# Wigner's averaged estimate of the 6j symbol

**Student:** The claim is that the square of a 6j symbol has the local mean $1/(24\pi V)$, with $V$ the volume of a tetrahedron. But a 6j symbol is an overlap of quantum states. Why should a volume enter?

**Lecturer:** Its square is a probability, up to a known factor, and we can compute the corresponding probability for classical vectors. Measure angular momenta in units of $\hbar$ and use Condon–Shortley phases. Couple three independent angular momenta to a total $\mathbf J_4=\mathbf J_1+\mathbf J_2+\mathbf J_3$, passing through either $\mathbf J_{12}=\mathbf J_1+\mathbf J_2$ or $\mathbf J_{23}=\mathbf J_2+\mathbf J_3$. The 6j symbol is defined by the overlap of the two bases:

$$
\langle (j_1j_2)j_{12},j_3;j_4m\,|\,j_1,(j_2j_3)j_{23};j_4m\rangle
=(-1)^{j_1+j_2+j_3+j_4}\sqrt{(2j_{12}+1)(2j_{23}+1)}
\begin{Bmatrix}j_1&j_2&j_{12}\\ j_3&j_4&j_{23}\end{Bmatrix}.
$$

This overlap is real, and by the Wigner–Eckart theorem it is independent of the projection $m$. Abbreviate the symbol as $\{6j\}$. Prepare a state of definite $j_{12}$ and measure $j_{23}$. The Born rule gives

$$
P(j_{23})=(2j_{12}+1)(2j_{23}+1)\,\{6j\}^2, \tag{1}
$$

and these probabilities sum to one because both bases are complete and orthonormal.

## The premises

**Student:** What do you assume in passing to classical vectors?

**Lecturer:** Three things.

1. Each quantum number $j$ is represented by a vector of length $j+\tfrac12$. Call the lengths $a,b,c,d,x,y$ for $j_1,j_2,j_3,j_4,j_{12},j_{23}$, in that order. All six are large, and the triangles $(a,b,x)$ and $(c,d,x)$ have nonzero area.
2. The prepared state is represented by an ensemble of vectors with sharp $a,b,c,d,x$. If the state is invariant under the transformations generated by an observable, the ensemble is invariant under the flow of the classical counterpart.
3. Each value of $j_{23}$ stands for a cell of unit width in $y$, centred on $j_{23}+\tfrac12$. The quantum probability summed over many consecutive values equals the ensemble's probability for their cells, to leading order as all lengths grow in fixed ratios. I write $\simeq$ for equality in this sense.

**Student:** Why $j+\tfrac12$ rather than $\sqrt{j(j+1)}$?

**Lecturer:** Since $(j+\tfrac12)^2=j(j+1)+\tfrac14$, their ratio tends to one, so they agree at leading order. With our choice $2j+1$ is twice the length, and (1) becomes

$$
P=4xy\,\{6j\}^2. \tag{2}
$$

## The tetrahedron

**Student:** You have fixed five lengths. What is left to be random?

**Lecturer:** Apart from the overall orientation, which does not affect $y$, one angle. Lay the three vectors head to tail, from the origin $O$ through the points

$$
A=\mathbf J_1,\qquad B=\mathbf J_1+\mathbf J_2,\qquad C=\mathbf J_1+\mathbf J_2+\mathbf J_3 .
$$

The tetrahedron $OABC$ has edges $OA=a$, $AB=b$, $BC=c$, $OC=d$, $OB=x$ and $AC=y$. Its four faces are the four coupling triangles of the symbol. The faces $OAB$ and $OCB$ are rigid, but they can turn about their common edge $OB$.

Put that edge on the $z$ axis, and let $\phi$ be the azimuth of $C$ measured from that of $A$:

$$
A=(h_1,0,z_1),\qquad B=(0,0,x),\qquad C=(h_2\cos\phi,\,h_2\sin\phi,\,z_2).
$$

Subtracting $b^2=h_1^2+(x-z_1)^2$ from $a^2=h_1^2+z_1^2$ determines $z_1$, and the same step for $C$ determines $z_2$:

$$
z_1=\frac{x^2+a^2-b^2}{2x},\quad z_2=\frac{x^2+d^2-c^2}{2x},\quad
h_1=\sqrt{a^2-z_1^2},\quad h_2=\sqrt{d^2-z_2^2}.
$$

The remaining edge follows from $y^2=|C-A|^2$:

$$
y^2=(z_1-z_2)^2+h_1^2+h_2^2-2h_1h_2\cos\phi. \tag{3}
$$

As the dihedral angle $\phi$ runs from $0$ to $\pi$, $y$ rises monotonically from $y_-$ to $y_+$, where

$$
y_\pm^2=(z_1-z_2)^2+(h_1\pm h_2)^2 .
$$

The volume is one sixth of the magnitude of the triple product:

$$
V=\tfrac16\,|A\cdot(B\times C)|=\tfrac16\,x\,h_1h_2\,|\sin\phi|. \tag{4}
$$

## Why the angle is uniform

**Student:** Now you will take $\phi$ to be uniform. Why not $\cos\phi$, or $y$ itself? Ignorance of a variable does not tell me its distribution.

**Lecturer:** Premise 2 decides it. The state is an eigenstate of $\hat x=(\hat{\mathbf J}_{12}^2+\tfrac14)^{1/2}$, so $e^{-it\hat x}$ changes it by a phase factor and leaves its density operator invariant. The ensemble must therefore be invariant under the flow generated by $x=|\mathbf J_1+\mathbf J_2|$.

The components of each vector obey the Poisson brackets $\{J_p,J_q\}=\epsilon_{pqr}J_r$, and different vectors have vanishing brackets. A generator $H$ thus moves each vector as $d\mathbf J/dt=(\partial H/\partial\mathbf J)\times\mathbf J$. The gradient of $x$ with respect to either $\mathbf J_1$ or $\mathbf J_2$ is $\mathbf n=\mathbf J_{12}/x$, so

$$
\frac{d\mathbf J_1}{dt}=\mathbf n\times\mathbf J_1,\qquad
\frac{d\mathbf J_2}{dt}=\mathbf n\times\mathbf J_2,\qquad
\frac{d\mathbf J_3}{dt}=0 .
$$

The vertex $A$ circles the edge $OB$ at unit rate while $O$, $B$ and $C$ stay fixed. Hence $\phi\to\phi-t$. A density on the circle that is unchanged by every such shift is constant, and normalisation makes it $1/(2\pi)$.

**Student:** That still rests on your premise. Can you check a consequence by operator algebra?

**Lecturer:** Take the mean of $y^2=b^2+c^2+2\,\mathbf J_2\cdot\mathbf J_3$. The transverse part of the scalar product is proportional to $\cos\phi$ and averages to zero. The longitudinal part is $(x-z_1)(z_2-x)$, so

$$
\langle y^2\rangle=b^2+c^2+\frac{(x^2+b^2-a^2)(d^2-c^2-x^2)}{2x^2}. \tag{5}
$$

In the quantum state, with $j_{12}>0$, the projection theorem replaces $\mathbf J_2$ by $\mathbf J_{12}\,\langle\mathbf J_2\cdot\mathbf J_{12}\rangle/[j_{12}(j_{12}+1)]$. Now use

$$
2\,\mathbf J_2\cdot\mathbf J_{12}=\mathbf J_{12}^2+\mathbf J_2^2-\mathbf J_1^2,\qquad
2\,\mathbf J_{12}\cdot\mathbf J_3=\mathbf J_4^2-\mathbf J_3^2-\mathbf J_{12}^2 .
$$

The expectation value of $\mathbf J_{23}^2$ is then (5) with each squared length replaced by its $j(j+1)$. The two means agree at leading order.

## From the angle to the symbol

**Lecturer:** Next we change variables from $\phi$ to $y$. Differentiating (3) gives $y\,dy=h_1h_2\sin\phi\,d\phi$. By (4), $h_1h_2|\sin\phi|=(6/x)\,V$, so

$$
\left|\frac{dy}{d\phi}\right|=\frac{6}{xy}\,V.
$$

The volume enters as this Jacobian.

**Student:** Then the density of $y$ is $xy/(12\pi V)$, and dividing by $4xy$ gives me $1/(48\pi V)$.

**Lecturer:** You have counted one branch. The angles $\phi$ and $2\pi-\phi$ give mirror-image tetrahedra with the same $y$, and both belong to the ensemble. The density is

$$
p(y)=2\cdot\frac1{2\pi}\left|\frac{d\phi}{dy}\right|=\frac{xy}{6\pi V}. \tag{6}
$$

The normalisation confirms the factor. From (3),

$$
y^2-y_-^2=2h_1h_2(1-\cos\phi),\qquad y_+^2-y^2=2h_1h_2(1+\cos\phi).
$$

The product of these is $4h_1^2h_2^2\sin^2\phi$, so (4) becomes

$$
V=\frac{x}{12}\sqrt{(y^2-y_-^2)(y_+^2-y^2)}. \tag{7}
$$

With $u=(y^2-y_-^2)/(y_+^2-y_-^2)$ we find

$$
\int_{y_-}^{y_+}p\,dy=\frac1\pi\int_0^1\frac{du}{\sqrt{u(1-u)}}=1 .
$$

Now take a window of $N$ consecutive values of $j_{23}$, with $N\gg1$, over which the relative changes of $y$ and $V$ are small. Denote the mean over the window by a bar. By (2) its quantum probability is $4xyN\,\overline{\{6j\}^2}$, and its classical probability is $Np(y)$. Premise 3 equates the two, which gives Wigner's estimate:

$$
\boxed{\;\overline{\begin{Bmatrix}j_1&j_2&j_{12}\\ j_3&j_4&j_{23}\end{Bmatrix}^2}\simeq\frac{1}{24\pi V}\;} \tag{8}
$$

**Student:** You need the window to be both wide and narrow. Is that consistent?

**Lecturer:** Multiply all edges of a tetrahedron with $V>0$ by a large factor $s$. Across $N$ cells, $y$ and $V$ then change by relative amounts of order $N/s$. Both requirements are met for $1\ll N\ll s$.

## Volume, range and scaling

**Student:** Formula (7) singles out the edge $x$. Can I get $V$ from the six edges on an equal footing?

**Lecturer:** Form the Gram matrix $G$ of the vectors $A$, $B$, $C$. Its determinant is the squared triple product, $(3!\,V)^2$. The cosine rule supplies its entries, and doubling them multiplies the determinant by eight:

$$
8\,(3!\,V)^2=\det(2G)=
\begin{vmatrix}
2a^2&a^2+x^2-b^2&a^2+d^2-y^2\\
a^2+x^2-b^2&2x^2&x^2+d^2-c^2\\
a^2+d^2-y^2&x^2+d^2-c^2&2d^2
\end{vmatrix}.
$$

This equals the Cayley–Menger determinant, whose last four rows and columns belong to $O,A,B,C$:

$$
8\,(3!\,V)^2=
\begin{vmatrix}
0&1&1&1&1\\
1&0&a^2&x^2&d^2\\
1&a^2&0&b^2&y^2\\
1&x^2&b^2&0&c^2\\
1&d^2&y^2&c^2&0
\end{vmatrix}. \tag{9}
$$

To prove it, subtract the row of $O$ from the last three rows, and then the column of $O$ from the last three columns. The lower right block becomes $-2G$, and the first row and column each retain a single 1. Expanding along them gives $-\det(-2G)=\det(2G)$. Relabelling the vertices permutes rows and columns together, so (9) favours no edge.

**Student:** At $y_\pm$ the volume vanishes and your estimate diverges. Yet (2), with $P\le1$, bounds the squared symbol by $1/(4xy)$.

**Lecturer:** There the relative change of $V$ across a window is not small, so the step to (8) does not apply. Beyond those points the determinant, which by (7) is the polynomial $2x^2(y^2-y_-^2)(y_+^2-y^2)$, is negative, and no real tetrahedron exists. The range of (8) is that of the three premises, with the window inside $y_-<y<y_+$ and away from its ends.

Within that range we also get a scaling law. Every entry of $G$ is quadratic in the edges, so multiplying all six lengths $j+\tfrac12$ by $s$ multiplies $V$ by $s^3$. Therefore

$$
\left(\overline{\{6j\}^2}\right)^{1/2}\propto s^{-3/2}. \tag{10}
$$

This is a law for the root mean square. Premise 3 concerns sums of probabilities, so it fixes neither the sign nor the size of an individual symbol.

## Percival–Seaton coefficients for Li⁺ + N₂

**Student:** Then show me how the individual values and their mean behave in a collision problem.

**Lecturer:** Model Li⁺ as a structureless ion and N₂ as a rigid rotor with two equivalent ends. Let $R$ be the distance from the rotor's centre to the ion, and $\gamma$ the angle between that direction and the rotor axis. Expand the interaction as $\sum_\lambda W_\lambda(R)P_\lambda(\cos\gamma)$, with $P_\lambda$ a Legendre polynomial. Symmetry under $\gamma\to\pi-\gamma$ removes the odd anisotropy orders $\lambda$.

Couple the rotor's angular momentum $j$ and the orbital angular momentum $l$ to a total $J$. The Percival–Seaton coefficient is the matrix element of $P_\lambda$ between two such channels. By the addition theorem, $P_\lambda$ is the scalar product of two spherical tensors of rank $\lambda$, one for each direction. The theorem for matrix elements of such scalar products gives

$$
f_\lambda(J)=\langle (j'l')JM|P_\lambda(\cos\gamma)|(jl)JM\rangle
=(-1)^{j+j'+J}\,Q\begin{Bmatrix}j&j'&\lambda\\ l'&l&J\end{Bmatrix},
$$

$$
Q=\sqrt{(2j+1)(2j'+1)(2l+1)(2l'+1)}
\begin{pmatrix}j&j'&\lambda\\0&0&0\end{pmatrix}
\begin{pmatrix}l&l'&\lambda\\0&0&0\end{pmatrix}.
$$

**Student:** Those 3j symbols vanish unless $j+j'+\lambda$ and $l+l'+\lambda$ are even. Doesn't that spoil your cells of unit width?

**Lecturer:** We average over $J$, which does not occur in $Q$ and runs in unit steps. Identify $(j_1,j_2,j_{12},j_3,j_4,j_{23})$ with $(j,j',\lambda,l',l,J)$. Then (8) gives

$$
\overline{f_\lambda^2}\simeq\frac{Q^2}{24\pi V}. \tag{11}
$$

Take the order $\lambda=$ 24 and the channels $j=$ 26, $l=$ 60 and $j'=$ 22, $l'=$ 56. Then $Q^2=$ 4.66, and the triangle rules allow $J$ from 34 to 78. The classical limits of $y=J+\tfrac12$ are $y_-=$ 35.93 and $y_+=$ 77.57. The two lowest values of $J$ and the highest one lie outside these limits, and together they carry a probability (1) of 0.0199.

Here are five interior values, with $f_\lambda$ evaluated from the quantum 3j and 6j symbols and $V$ from (9):

| $J$ | $V$ | $f_\lambda$ | $Q^2/(24\pi V)$ | $f_\lambda^2$ divided by the estimate |
|---|---|---|---|---|
| 56 | 4731 | 0.00367 | 1.31 × 10⁻⁵ | 1.03 |
| 57 | 4771 | 0.00490 | 1.29 × 10⁻⁵ | 1.85 |
| 58 | 4801 | 0.00124 | 1.29 × 10⁻⁵ | 0.119 |
| 59 | 4818 | −0.00368 | 1.28 × 10⁻⁵ | 1.05 |
| 60 | 4824 | −0.00481 | 1.28 × 10⁻⁵ | 1.81 |

**Student:** The last column strays from one by more than a third in both directions. Does averaging repair that?

**Lecturer:** Take the 25 values from $J=$ 46 to 70. Their quantum probabilities (1) sum to 0.422, while the integral of (6) over their cells is 0.425. Since $V$ varies over this stretch, average both sides of (11) over it. The mean of $f_\lambda^2$ is 1.37 × 10⁻⁵, and the mean of $Q^2/(24\pi V)$ is 1.39 × 10⁻⁵. Their ratio is 0.985, so they agree to better than a tenth.

The individual values of $f_\lambda^2$ swing between nearly zero and about twice the estimate (11), which runs smoothly through their middle and rises towards the classical limits, where $V$ shrinks. The plot shows both for $J$ from 36 to 76, with $\lambda=$ 24 and the same two channels. The vertical lines enclose the cells over which we have just averaged.

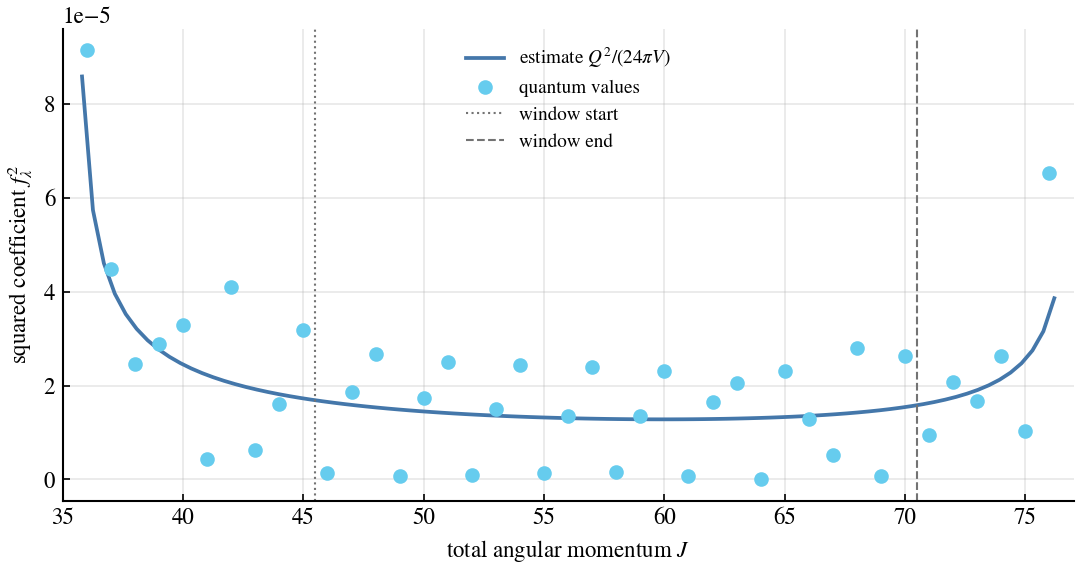

To test (10) on the 6j symbol in this coefficient, triple its edges. Each fixed quantum number $k$ becomes $3k+1$, and the stretched cells cover $J$ from 138 to 212. The root mean square of the symbol falls from 0.00171 to 3.29 × 10⁻⁴. The ratio is 0.192, against the predicted $3^{-3/2}=$ 0.192.